# Logarithmic film growth limited by electron tunnelling

A film on an electrode grows by a reduction reaction that consumes electrons drawn from the electrode. The electrons have to tunnel through the film, so each added layer slows the next one. The problems below turn this feedback into a growth law and then apply it to lithium fluoride on graphite. At each "Predict", cover the lines that follow and commit to an answer.

**Conventions.** $L$ is the film thickness and $t$ the time. The current density $i$ is the positive magnitude of the reduction current per unit film area. $F$ is the Faraday constant, $N_A$ the Avogadro constant, and $\ln$ the natural logarithm.

**Premises.**

1. The film is planar, dense and uniform in thickness, and it does not dissolve.
2. Every electron that crosses the film is spent on making film. One formula unit takes $s$ electrons, and the supply of ions does not limit the reaction.
3. Electrons cross by tunnelling at a single energy. The conduction-band edge of the film lies a constant height $\phi$ above that energy, and the electron mass is $m$.

## Problem 1. What does one more layer cost?

An electron with wave number $k$ meets a rectangular barrier between $x=0$ and $x=L$. The mass is $m$ everywhere, and the potential is the same on both sides of the barrier. Find the transmission probability $T$ and its form for a thick barrier.

**Predict.** When the thickness doubles, is the exponential factor in $T$ halved or squared?

**Solution.** Inside the barrier the Schrödinger equation reads $\psi''=\kappa^2\psi$ with

$$\kappa=\frac{\sqrt{2m\phi}}{\hbar}.$$

Let the incident wave have amplitude 1, the reflected wave amplitude $r$, and the transmitted wave the form $\tau e^{ik(x-L)}$, where $i$ in this problem's wave functions is the imaginary unit. Continuity of $\psi$ and $\psi'$ at $x=L$ fixes the solution in the barrier:

$$\psi(x)=\tau\left[\cosh\kappa(L-x)-\frac{ik}{\kappa}\sinh\kappa(L-x)\right].$$

Continuity at $x=0$ gives two equations:

$$1+r=\tau\left[\cosh\kappa L-\frac{ik}{\kappa}\sinh\kappa L\right],$$

$$1-r=\tau\left[\cosh\kappa L+\frac{i\kappa}{k}\sinh\kappa L\right].$$

Their sum eliminates $r$:

$$2=\tau\left[2\cosh\kappa L+i\left(\frac{\kappa}{k}-\frac{k}{\kappa}\right)\sinh\kappa L\right].$$

The wave number is the same on both sides, so $T=|\tau|^2$. With $\cosh^2=1+\sinh^2$ this becomes

$$T=\left[1+\frac14\left(\frac{k}{\kappa}+\frac{\kappa}{k}\right)^2\sinh^2\kappa L\right]^{-1}.$$

For $\kappa L\gg1$ we have $\sinh^2\kappa L\to e^{2\kappa L}/4$, and therefore

$$T\to\frac{16k^2\kappa^2}{(k^2+\kappa^2)^2}\,e^{-2\kappa L}.$$

Doubling $L$ squares the exponential factor. The factor 2 in the exponent appears because a probability is the square of an amplitude.

This result suggests the current law used from here on:

$$i_{\rm tun}(L)=i_0e^{-\beta L},\qquad \beta=2\kappa=\frac{2\sqrt{2m\phi}}{\hbar}.$$

**Premise 4.** The prefactor $i_0$ does not depend on $L$ or $t$, and the law is extended down to $L=0$. The drive for the reaction is thus held fixed whenever the current follows this law.

## Problem 2. How much thickness does a charge buy?

The film substance has molar volume $V_m$. Relate the growth rate to the current density. Then express $V_m$ for a rock-salt crystal through its cubic lattice constant $a$.

**Predict.** If a formula unit needs more electrons, does the same current build the film faster or slower?

**Solution.** In a time $dt$ the charge $i\,dt$ passes through unit area. It carries $i\,dt/F$ moles of electrons, which make $i\,dt/(sF)$ moles of film. Multiplication by $V_m$ gives the added volume per area, which is the added thickness:

$$\frac{dL}{dt}=\frac{V_m}{sF}\,i.$$

A larger $s$ makes growth slower. Read backwards, the relation states that a thickness increase $\Delta L$ costs the charge per area

$$\Delta Q=\frac{sF}{V_m}\,\Delta L.$$

The cubic cell of a rock-salt crystal has volume $a^3$ and holds four formula units. One mole therefore fills

$$V_m=\frac{N_Aa^3}{4}.$$

## Problem 3. What does the feedback produce?

At $t=0$ the film has thickness $L_0$. From then on the current equals the tunnelling current. Find $L(t)$.

**Predict.** The growth rate falls exponentially with thickness. Does the film approach a final thickness?

**Solution.** Put the tunnelling law into the growth relation:

$$\frac{dL}{dt}=\frac{V_mi_0}{sF}\,e^{-\beta L}.$$

Separate the variables and integrate from $L_0$ to $L$ and from $0$ to $t$:

$$\int_{L_0}^{L}e^{\beta L'}dL'=\frac{e^{\beta L}-e^{\beta L_0}}{\beta}=\frac{V_mi_0}{sF}\,t.$$

Solving for $L$ gives the growth law:

$$\boxed{L(t)=\frac1\beta\ln\left[e^{\beta L_0}+\frac{\beta V_mi_0}{sF}\,t\right]}$$

The argument of the logarithm grows without bound, so there is no final thickness. The growth becomes slower and slower, but it does not stop.

## Problem 4. Does the film remember how it began?

Rewrite the growth law with a single time constant. Then find how the influence of $L_0$ fades, and how much thickness a tenfold increase in time adds.

**Predict.** Two films start with different thicknesses under the same drive. Does their difference persist, grow or shrink?

**Solution.** Take $e^{\beta L_0}$ out of the bracket:

$$L(t)=L_0+\frac1\beta\ln\left(1+\frac{t}{\tau_0}\right),\qquad \tau_0=\frac{sF}{\beta V_m}\,\frac{e^{\beta L_0}}{i_0}.$$

Since $i_0e^{-\beta L_0}$ is the starting current, $\tau_0$ is the time in which that current, if held constant, would add the thickness $1/\beta$.

To see the late behaviour, take out the term with $t$ instead:

$$L(t)=\frac1\beta\ln\left(\frac{\beta V_mi_0t}{sF}\right)+\frac1\beta\ln\left(1+\frac{\tau_0}{t}\right).$$

The first term does not contain $L_0$. The second carries all memory of the start and tends to zero for $t\gg\tau_0$. The difference between the two films therefore shrinks: the thinner one passes more current and catches up.

Once the memory term has faded, going from $t$ to $10t$ adds

$$\Delta L_{10}=\frac{\ln10}{\beta}.$$

This step depends on the barrier through $\beta$, but not on $i_0$, $V_m$ or $s$. Those three quantities shift the curve of $L$ against $\ln t$ without changing its late slope.

## Problem 5. What if a source imposes the current?

A source now demands a constant current density $i<i_0$ from a bare electrode, so $L_0=0$. Take $i_0e^{-\beta L}$ as the largest current density that the film can pass. As long as this limit exceeds $i$, the imposed current flows. When does the film fail to carry it, and how much charge has passed by then?

**Predict.** Is the growth before that moment logarithmic or linear?

**Solution.** A constant current gives a constant growth rate, so the growth is linear:

$$L=\frac{V_mi}{sF}\,t.$$

Meanwhile the limit falls exponentially with thickness. The two currents meet when $i=i_0e^{-\beta L_c}$, which gives

$$\boxed{L_c=\frac1\beta\ln\frac{i_0}{i}}$$

At this thickness the film passivates the electrode, in the sense that any further growth leaves it unable to carry the imposed current. By Problem 2 the charge per area passed up to this point is

$$\boxed{Q_c=\frac{sFL_c}{V_m}}$$

and the time taken is $t_c=Q_c/i$. If the electrode had started with a film $L_0<L_c$, the charge would be $sF(L_c-L_0)/V_m$.

A tenfold smaller imposed current raises $L_c$ by $\ln10/\beta$. That is the same step that a tenfold longer time adds in Problem 4.

## Problem 6. Does growth end at passivation?

After $t_c$ the source can no longer obtain its current, and the film passes its tunnelling limit. Find the thickness, the current and the additional charge at a time $t'$ after passivation.

**Predict.** Which result from the earlier problems can be reused without a new integration?

**Solution.** The situation is that of Problem 4 with $L_0=L_c$. The starting current is $i_0e^{-\beta L_c}=i$, so

$$L=L_c+\frac1\beta\ln\left(1+\frac{t'}{\tau_c}\right),\qquad \tau_c=\frac{sF}{\beta V_mi}.$$

Inserting this thickness in the tunnelling law gives the current density

$$i_{\rm tun}=\frac{i}{1+t'/\tau_c}.$$

At $t'=0$ it equals the imposed value, so the growth rate is continuous at the changeover. For $t'\gg\tau_c$ the current falls as $1/t'$. Its time integral is the additional charge:

$$Q-Q_c=i\tau_c\ln\left(1+\frac{t'}{\tau_c}\right)=\frac{sF}{V_m}(L-L_c).$$

The two durations of the process are linked. From $t_c=sFL_c/(V_mi)$ it follows that

$$\frac{t_c}{\tau_c}=\beta L_c=\ln\frac{i_0}{i}.$$

## Problem 7. A lithium fluoride interphase on graphite

A dense LiF film forms the inner interphase on a graphite basal plane. A source imposes 0.1 A/m² on the bare surface. Find the passivation thickness, the charge consumed and the later growth.

**Data and model.** The lattice constant of LiF is 4.028 Å (compiled value, "Compression behavior of lithium fluoride", NSF PAR). The work function of graphite (0001) is 4.7 eV (compiled value, Tran 2019), and the fundamental gap of LiF is 14.2 eV (compiled value, Wing 2021).

The rest is a model:

- The LiF conduction-band edge is assumed to lie level with the vacuum level just outside the graphite. The barrier $\phi$ then equals the work function.
- The tunnelling mass is assumed to be the free-electron mass.
- The prefactor is assumed to be $i_0=$ 10¹³ A/m².
- The number of electrons per LiF unit is assumed to be $s=$ 1.

The barrier is smaller than the gap, so in this model the graphite Fermi level lies inside the gap of LiF, as tunnelling requires.

**Predict.** The ratio $i_0/i$ is 1.00 × 10¹⁴. Will the film be closer to one nanometre or to a hundred?

**Solution.** First find the decay constant and the molar volume:

- $\beta=2\sqrt{2m\phi}/\hbar=$ 22.2 nm⁻¹
- $V_m=N_Aa^3/4=$ 9.84 cm³/mol

The huge current ratio enters through its logarithm, $\ln(i_0/i)=$ 32.2. Division by $\beta$ gives

- $L_c=$ 1.45 nm, or 3.60 lattice constants of LiF.

The film is closer to one nanometre. The charge and the two durations follow:

- $Q_c=sFL_c/V_m=$ 14.2 C/m²
- $t_c=Q_c/i=$ 142 s
- $\tau_c=sF/(\beta V_mi)=$ 4.41 s

**Predict.** From its second row on, the next table lengthens the waiting time by a factor of a hundred from row to row. What happens to the thickness between its last two rows?

| Time $t'$ after passivation (s) | Thickness (nm) | Current density (A/m²) |
|---|---|---|
| 0 | 1.45 | 0.1 |
| 100 | 1.59 | 0.00423 |
| 10⁴ | 1.80 | 4.41 × 10⁻⁵ |
| 10⁶ | 2.01 | 4.41 × 10⁻⁷ |

A factor of ten in time adds $\ln10/\beta=$ 0.104 nm once $t'\gg\tau_c$, so a factor of a hundred adds twice that amount. The current falls by nearly the same factor by which the time grows.

The loss of memory can be seen as well. Let a second, bare graphite surface start under the tunnelling limit at the moment when the first film reaches $L_c$. The two films then differ by 1.45 nm. After 10⁴ s they differ by 1.99 × 10⁻⁵ nm.

The time $t'$ after passivation is varied on a logarithmic axis in the figure, which shows the thickness of both films for a barrier of 4.7 eV, $i_0=$ 10¹³ A/m² and, for the first film, an imposed current density of 0.1 A/m² before passivation. The first film stays close to $L_c$ until $t'$ approaches $\tau_c$, while the second is already growing logarithmically. For $t'\gg\tau_c$ the two curves merge into one straight line.

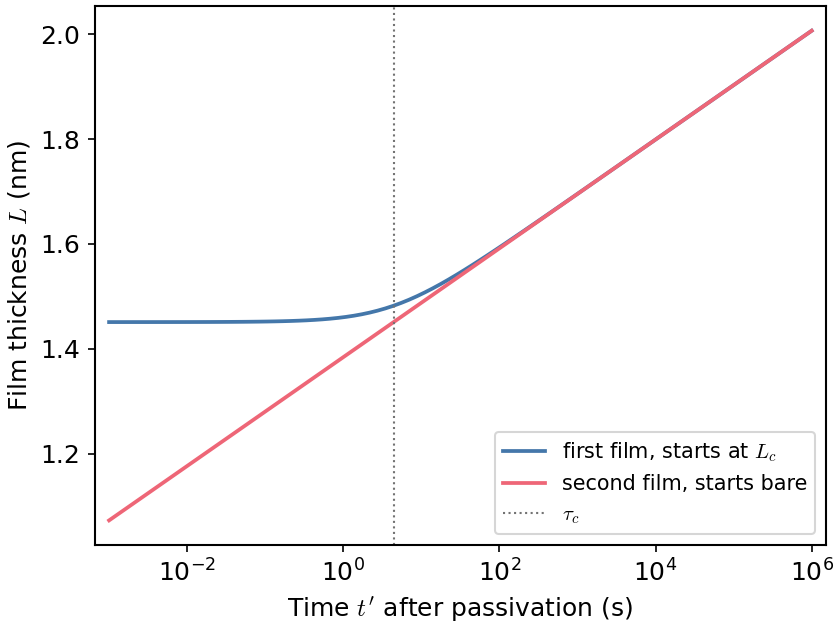

## Problem 8. Which assumption moves the answer more?

The prefactor and the barrier were both assumed in the model. Compare two changes, made one at a time: a tenfold larger $i_0$, and a barrier lowered to an assumed 3 eV.

**Predict.** Rank the two changes by the thickness they add to $L_c$.

**Solution.** Written out in full, the passivation thickness is

$$L_c=\frac{\hbar}{2\sqrt{2m\phi}}\,\ln\frac{i_0}{i}.$$

A tenfold larger $i_0$ adds $\ln10/\beta=$ 0.104 nm. A lower barrier multiplies the whole thickness by the square root of the ratio of the old barrier to the new one. Here that factor is 1.25, and the thickness rises to 1.82 nm, an increase of 0.365 nm.

The barrier change therefore moves the answer more. The charge $Q_c$ is proportional to $L_c$, so it rises by the same factor, from 14.2 to 17.8 C/m². In this model a lower barrier means a thicker film at passivation and more charge spent on building it.